# Residual line-edge roughness after viscous smoothing

A laser anneal makes a developed molecular-glass resist line flow for a time $t$, and surface tension flattens its edge. How much of the roughness variance survives? The answer derived here, twice, is

$$
\boxed{R(a)=\frac{\sigma^2(t)}{\sigma_0^2}=\frac{2}{\pi}\left[\mathrm{Ci}(a)\sin a+\left(\frac{\pi}{2}-\mathrm{Si}(a)\right)\cos a\right],\qquad a=\frac{\gamma t}{\eta\xi}}
$$

with surface tension $\gamma$, viscosity $\eta$, initial correlation length $\xi$, and

$$
\mathrm{Si}(a)=\int_0^a\frac{\sin s}{s}\,ds,\qquad \mathrm{Ci}(a)=-\int_a^\infty\frac{\cos s}{s}\,ds .
$$

At each **Predict** prompt, cover the text below it and write down your answer before reading on.

## The model

Let $y$ run along the line, $z$ up the sidewall and $x$ outward from it. The resist fills $x<0$, and its edge lies at $x=h(y,t)$ with zero mean. The roughness is uniform over the height, so nothing depends on $z$ and the flow stays in the $xy$ plane.

The resist is an incompressible Newtonian liquid in creeping flow:

$$
\eta\nabla^2\mathbf u=\nabla p,\qquad \nabla\cdot\mathbf u=0 .
$$

Pressure is measured from that of the surrounding gas. The boundary conditions are linearised in $h$ and applied at $x=0$:

- no shear stress: $\partial_yu_x+\partial_xu_y=0$;
- capillary normal stress: $-p+2\eta\,\partial_xu_x=\gamma\,\partial_y^2h$;
- the edge moves with the liquid: $\partial_th=u_x$.

The flow vanishes deep in the resist. During the anneal $\gamma$ and $\eta$ are constant.

The initial roughness is statistically stationary along $y$. With $k$ an angular wavenumber and a two-sided spectrum $S$, the convention is

$$
\sigma^2=\int_{-\infty}^{\infty}S(k)\,\frac{dk}{2\pi},\qquad S_0(k)=\frac{2\sigma_0^2\xi}{1+k^2\xi^2}.
$$

The prefactor makes the integral of $S_0$ equal to $\sigma_0^2$.

## Route 1: follow each wavelength

### Step 1. Find the flow under one ripple

Take $h=A(t)\cos ky$ with $k>0$. A stream function $\psi=g(x)\sin ky$, with $u_x=\partial_y\psi$ and $u_y=-\partial_x\psi$, satisfies incompressibility. Taking the curl of the force balance gives $\nabla^4\psi=0$, hence

$$
\left(\frac{d^2}{dx^2}-k^2\right)^2g=0,\qquad g=(B+Cx)e^{kx},
$$

where the solutions growing into the resist have been dropped.

**Predict.** Which boundary condition fixes $C$ in terms of $B$?

The shear condition does. It reads $g''(0)+k^2g(0)=0$, or $2k^2B+2kC=0$. So $C=-kB$ and

$$
g=B(1-kx)e^{kx},\qquad g'=-Bk^2x\,e^{kx}.
$$

The $y$ component of the force balance then gives the pressure:

$$
p=\frac{\eta}{k}\left(g'''-k^2g'\right)\cos ky=-2\eta Bk^2e^{kx}\cos ky .
$$

### Step 2. Obtain the decay rate

At the surface $\partial_xu_x=kg'(0)\cos ky=0$, so the pressure alone balances the capillary stress:

$$
2\eta Bk^2=-\gamma k^2A\quad\Longrightarrow\quad B=-\frac{\gamma A}{2\eta}.
$$

The surface velocity is $u_x=kB\cos ky$. Therefore

$$
\frac{dA}{dt}=-\frac{\gamma k}{2\eta}A .
$$

**Predict.** The amplitude decays at the rate $\gamma k/(2\eta)$. At what rate does the spectrum decay?

The spectrum is quadratic in the amplitude, so its rate is twice as large:

$$
S(k,t)=S_0(k)\,e^{-\gamma|k|t/\eta}.
$$

### Step 3. Add up the wavelengths

Both signs of $k$ contribute equally. With $u=k\xi$,

$$
R(a)=\frac{2}{\pi}f(a),\qquad f(a)=\int_0^\infty\frac{e^{-au}}{1+u^2}\,du .
$$

### Step 4. Turn the integral into a differential equation

**Predict.** For $a>0$, differentiate $f$ twice with respect to $a$ and add $f$. What happens to the denominator?

Two derivatives bring down $u^2$, and the sum $1+u^2$ cancels the denominator:

$$
f''+f=\int_0^\infty e^{-au}\,du=\frac1a .
$$

A particular solution is

$$
f_*(a)=\cos a\int_a^\infty\frac{\sin s}{s}\,ds-\sin a\int_a^\infty\frac{\cos s}{s}\,ds .
$$

To check it, differentiate once. The terms from the lower limits cancel, which leaves

$$
f_*'=-\sin a\int_a^\infty\frac{\sin s}{s}\,ds-\cos a\int_a^\infty\frac{\cos s}{s}\,ds .
$$

In the second derivative the lower limits contribute $(\sin^2a+\cos^2a)/a=1/a$, and the remaining terms are $-f_*$.

The difference $f-f_*$ solves the homogeneous equation, so it is $c_1\cos a+c_2\sin a$. As $a\to\infty$, $f$ vanishes because $0<f<1/a$, and $f_*$ vanishes because both tail integrals do. Hence $c_1=c_2=0$. Since $\int_0^\infty(\sin s/s)\,ds=\pi/2$,

$$
f(a)=\left(\frac{\pi}{2}-\mathrm{Si}(a)\right)\cos a+\mathrm{Ci}(a)\sin a ,
$$

and $R=2f/\pi$ is the boxed result.

### Step 5. Read off the long-time law

Subtract $f$ from $1/a$:

$$
0<\frac1a-f(a)=\int_0^\infty\frac{u^2e^{-au}}{1+u^2}\,du<\int_0^\infty u^2e^{-au}\,du=\frac{2}{a^3}.
$$

Thus $R(a)\to2/(\pi a)$, approached from below, with a relative deviation smaller than $2/a^2$. Each ripple decays exponentially, but the rate goes to zero with $k$ while $S_0(0)$ is finite. The slow long ripples produce the power law.

The plot below shows $R(a)$ on logarithmic axes, together with the long-time law and the surviving power $e^{-a}$ of the single ripple $k\xi=1$. The full result approaches the straight line of the power law from below, while the single ripple falls away ever more steeply.

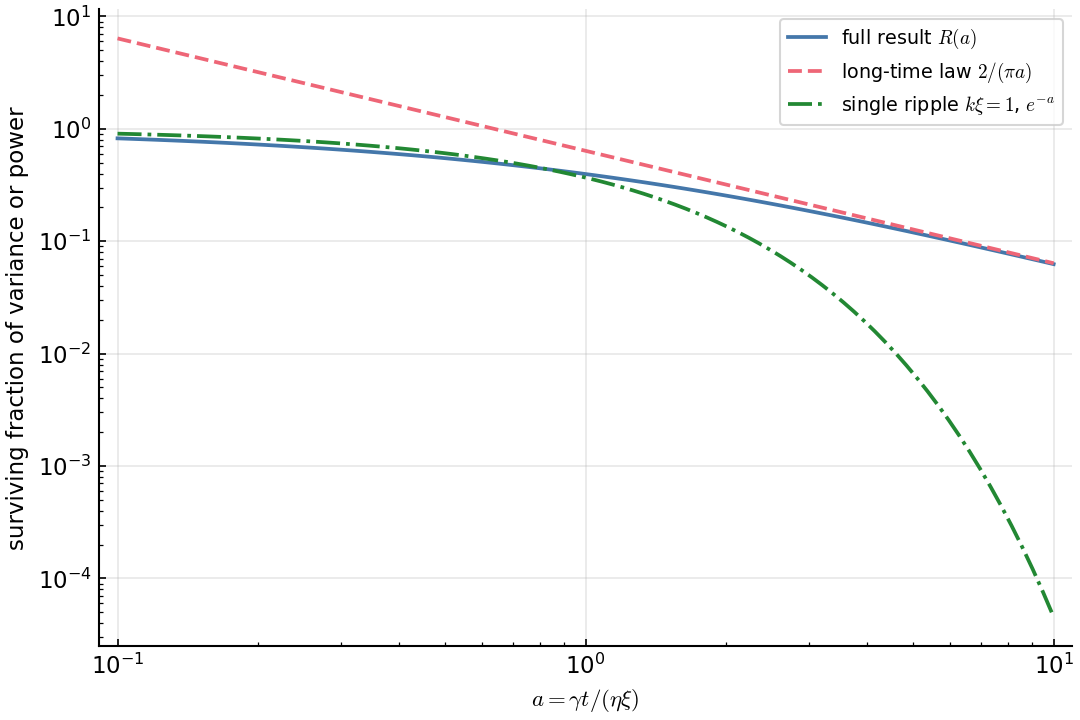

## Route 2: follow the edge in real space

This route uses no ripples, no decay rate and no differential equation in $a$.

### Step 1. Build the flow from a harmonic function

Take first a smooth edge with zero mean, periodic over a length $L$. Let $\varphi(x,y)$ be harmonic in $x<0$, with the same period, and vanish as $x\to-\infty$. Try

$$
u_x=\varphi-x\,\partial_x\varphi,\qquad u_y=-x\,\partial_y\varphi,\qquad p=-2\eta\,\partial_x\varphi .
$$

The divergence is $-x\nabla^2\varphi=0$. The Laplacians are $\nabla^2u_x=-2\partial_x^2\varphi$ and $\nabla^2u_y=-2\partial_x\partial_y\varphi$, which match $\nabla p/\eta$. At $x=0$ the shear stress is $\eta(\partial_y\varphi-\partial_y\varphi)=0$.

**Predict.** What do the other two boundary conditions say about $\varphi$ at $x=0$?

There $\partial_xu_x=0$ and $u_x=\varphi$, so

$$
2\eta\,\partial_x\varphi=\gamma\,\partial_y^2h,\qquad \varphi=\partial_th .
$$

### Step 2. Extend the edge into the resist

Let $H(x,y,t)$ be the harmonic function in $x<0$ that equals $h(y,t)$ at $x=0$ and vanishes as $x\to-\infty$. Then $\varphi=\partial_tH$, because both are harmonic with the same boundary values. Using $\partial_y^2H=-\partial_x^2H$, the stress condition becomes

$$
2\eta\,\partial_x\partial_tH+\gamma\,\partial_x^2H=0\quad\text{at }x=0 .
$$

The left side is itself harmonic and vanishes deep in the resist. By the maximum principle it is zero throughout $x<0$. Integrating it from $x=-\infty$ gives

$$
\partial_tH+\frac{\gamma}{2\eta}\,\partial_xH=0 .
$$

**Predict.** This is a transport equation. Where does the edge at time $t$ come from?

Its solution is the initial function shifted outward:

$$
h(y,t)=H(-d,y,0),\qquad d=\frac{\gamma t}{2\eta}.
$$

The smoothed edge is the initial harmonic extension read at depth $d$. Poisson's formula for a half-plane expresses it as a weighted average of the initial edge:

$$
h(y,t)=\int_{-\infty}^{\infty}P_d(y-y')\,h(y',0)\,dy',\qquad P_d(s)=\frac{d}{\pi(s^2+d^2)} .
$$

The model now takes this average as the evolution law for rough edges too, and lets $L\to\infty$.

### Step 3. Average over the roughness

The initial covariance is

$$
\langle h(y,0)\,h(y+s,0)\rangle=\sigma_0^2e^{-|s|/\xi},
$$

because its Fourier transform, $\sigma_0^2\int e^{-|s|/\xi}\cos ks\,ds=2\sigma_0^2\xi/(1+k^2\xi^2)$, is $S_0(k)$. The variance contains the kernel twice:

$$
\sigma^2(t)=\sigma_0^2\iint P_d(r)\,P_d(q)\,e^{-|r-q|/\xi}\,dr\,dq .
$$

**Predict.** Can the two kernels be merged without doing an integral?

Yes. Extending harmonically to depth $d$, and from there by another $d$, is the same as extending to $2d$. So the convolution of $P_d$ with itself is $P_{2d}$. With $s=r-q$, $2d=\gamma t/\eta=a\xi$ and then $s=\xi v$,

$$
R(a)=\int_{-\infty}^{\infty}P_{2d}(s)\,e^{-|s|/\xi}\,ds=\frac2\pi\int_0^\infty\frac{a\,e^{-v}}{v^2+a^2}\,dv .
$$

### Step 4. Rotate the contour

For real $v$, $a/(v^2+a^2)$ is the imaginary part of $1/(v-ia)$. The pole lies on the positive imaginary axis.

**Predict.** Towards which half of the imaginary axis may the path be turned?

Towards the negative half, $v=-is$, since the fourth quadrant contains no pole. The arc at infinity vanishes by Jordan's lemma: $e^{-v}$ decays with $\mathrm{Re}\,v$, and $1/(v-ia)$ tends to zero. With $dv=-i\,ds$ and $v-ia=-i(s+a)$,

$$
\int_0^\infty\frac{a\,e^{-v}}{v^2+a^2}\,dv=\mathrm{Im}\int_0^\infty\frac{e^{is}}{s+a}\,ds=\int_a^\infty\frac{\sin(w-a)}{w}\,dw ,
$$

where $w=s+a$. Expanding $\sin(w-a)=\sin w\cos a-\cos w\sin a$ gives

$$
R(a)=\frac2\pi\left[\left(\frac\pi2-\mathrm{Si}(a)\right)\cos a+\mathrm{Ci}(a)\sin a\right],
$$

the boxed result again.

### Step 5. See the long-time law as averaging

When $a\to\infty$, the kernel $P_{2d}$ is flat over a correlation length, with height $1/(\pi a\xi)$. The area under $e^{-|s|/\xi}$ is $2\xi$. Their product is $2/(\pi a)$.

## Put numbers in

Consider a model edge with $\sigma_0=3$ nm and $\xi=20$ nm, annealed for 1 ms. Assume $\gamma=0.03$ N/m and $\eta=1000$ Pa s. Then $a=1.50$, the variance ratio is $R=0.310$, and the rms roughness falls to 1.67 nm.

The table compares the full result with its long-time form and with the surviving power of the single ripple $k\xi=1$.

| $a$ | $R(a)$ | $2/(\pi a)$ | $e^{-a}$ |
|---:|---:|---:|---:|
| 1 | 0.396 | 0.637 | 0.368 |
| 2 | 0.254 | 0.318 | 0.135 |
| 5 | 0.120 | 0.127 | 0.00674 |
| 10 | 0.0625 | 0.0637 | 4.54 × 10⁻⁵ |

**Predict.** To halve the rms roughness, $R$ must reach $1/4$. Does the long-time form overestimate or underestimate the anneal time?

It overestimates it, because $R<2/(\pi a)$. The long-time form asks for $a=8/\pi=2.55$. The full result needs $a=2.04$, which for the model edge means 1.36 ms.

**Predict.** Suppose instead that the fluidity $1/\eta$ rises linearly from zero to a peak and falls linearly back to zero over the same total time, at constant $\gamma$. What replaces $a$?

The decay exponents add over time, so $a=(\gamma/\xi)\int dt/\eta$. The triangle has half the area of the rectangle with the same peak. If the peak fluidity corresponds to the viscosity assumed above, $a=0.750$ and $R=0.459$.

## What each route assumes

**Both routes** assume creeping Newtonian flow, uniform $\gamma$ and $\eta$ within the resist, a stationary initial edge with the stated spectrum, and no drag from the top surface or the substrate. Neither needs Gaussian roughness. Two shared premises deserve a closer look.

*A thick resist.* For a line of width $w$, the half-space flow must fade before it reaches the other edge. At depth $w$ its normal velocity is $(1+kw)e^{-kw}$ times the surface value, so ripples with $k<1/w$ are not covered. Since the integrand of $f$ is at most 1, they supply at most $2\xi/(\pi w)$ of $R$. This is small beside $R$ if $w\gg\xi$ and, at long times, $w\gg\gamma t/\eta$. The long-time law therefore requires $\xi\ll\gamma t/\eta\ll w$.

*A linear law.* Weighting the spectrum with $k^2$ gives the mean-square slope of the edge:

$$
\langle(\partial_yh)^2\rangle=\frac{2\sigma_0^2}{\pi\xi^2}\left[\frac1a-f(a)\right].
$$

It diverges as $a\to0$, so at the very start the linear law is a postulate of the model and does not follow from small slopes. At the end of the constant-viscosity anneal above, the rms slope is 0.0508.

**Route 1** also assumes that the edge can be resolved into independent ripples, each keeping its wavelength. Stationarity makes different ripples uncorrelated, and linearity with translation symmetry along $y$ keeps them separate. It uses the roughness through its spectrum.

**Route 2** also assumes a decaying harmonic extension of the edge. It derives the averaging kernel for smooth periodic edges and then adopts it for rough, long ones. It uses the roughness through its covariance, $\sigma_0^2e^{-|s|/\xi}$.